# Reading Z from a spectrum

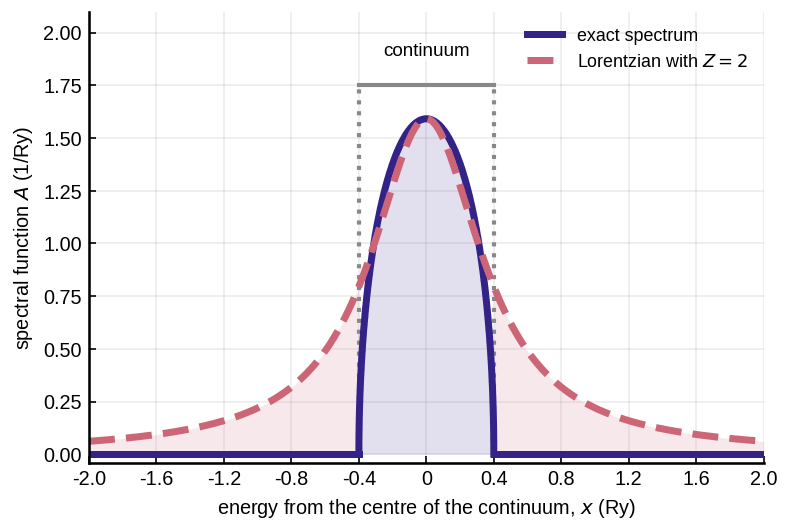

## Exercise

A single electron level lies at the centre of a model continuum and is coupled to it. The solid curve is the exact spectral function $A(x)$: the area under it between two energies is the share of the level found there. 

The dashed curve is the quasiparticle approximation. It replaces the real part of the self-energy $\Sigma$ by its tangent at $x=0$ and holds the damping $\Gamma=-\mathrm{Im}\,\Sigma$ at its central value. The factor in the legend is

$$Z=\frac{1}{1-\mathrm{Re}\,\Sigma'(0)} .$$

You may use the following:

- The solid arch is half an ellipse. With height $h$ and half-width $W$, its area is $\pi hW/2$.
- A Lorentzian of height $h$ and half-width at half-maximum $\gamma$ has area $\pi h\gamma$, tails beyond the frame included. The fraction within a distance $d$ of its centre is $(2/\pi)\arctan(d/\gamma)$.

1. Take the lengths you need from the figure and find the area under each curve.
2. Divide each area into a part inside the continuum and a part outside it.
3. A user finds this $Z$ in a program's output and says: "$Z$ is the probability that the electron remains in the quasiparticle peak, so the calculation must contain an error." Does the conclusion follow?
4. Find the slope of $\mathrm{Re}\,\Sigma$ at the centre and explain its sign. In this model, $\Gamma(x)$ has the same half-elliptic shape as the solid curve.

## Solution

**1. Areas.** Both curves peak at $h\approx1.6\ \mathrm{Ry}^{-1}$, and the arch ends at $W=0.4$ Ry. For the Lorentzian, go down to half the peak height: the dashed curve has this value where it meets the dotted lines. Hence $\gamma\approx W$, and

$$\text{solid: }\ \frac{\pi}{2}(1.6)(0.4)\approx1.0,\qquad \text{dashed: }\ \pi(1.6)(0.4)\approx2.0 .$$

The exact spectrum accounts for one level. The Lorentzian has area $Z$.

**2. Inside and outside.** The solid curve has all its area inside. For the dashed curve, $d=\gamma$ gives a fraction $(2/\pi)\arctan 1=1/2$, so about 1.0 lies inside and 1.0 outside.

Inside the continuum, then, the two areas agree, although the curves do not. Follow them from the centre to either dotted line: they cross once on the way. The solid curve's lead before the crossing is repaid after it. The entire excess, $Z-1$, therefore equals the area of the pink tails, at energies where the exact spectrum is zero.

**3. The user's argument.** The conclusion does not follow. The probability is the area under the solid curve, and no part of that exceeds one. $Z$ is the area of a Lorentzian whose tails extend where the level has no weight.

The approximation fails because it freezes $\Gamma$. The true damping falls to zero at the continuum edge, only one Lorentzian half-width from the centre. The tangent is not to blame inside the continuum, since $\mathrm{Re}\,\Sigma$ is exactly linear there in this model.

$Z$ is a true probability for an isolated level, separated from all the states to which it couples. It is also a useful approximate peak area when the peak is narrow compared with the energy range over which $\Sigma$ changes. Here the peak is as wide as the continuum itself. A program may still print $Z=2$ because of a mistake, but the number alone does not prove one.

**4. The slope.** From $2=1/(1-\mathrm{Re}\,\Sigma')$,

$$\mathrm{Re}\,\Sigma'(0)=1-\tfrac12=+0.5 .$$

The sign follows from level repulsion: states below an energy push it up, and states above push it down. At the centre the pushes cancel. Now move slightly to the right and pair continuum states at equal distances below and above. The lower partner is nearer the centre, where $\Gamma$ is larger, so the upward push wins. $\mathrm{Re}\,\Sigma$ therefore rises with energy, and a positive slope below one makes $Z$ greater than one.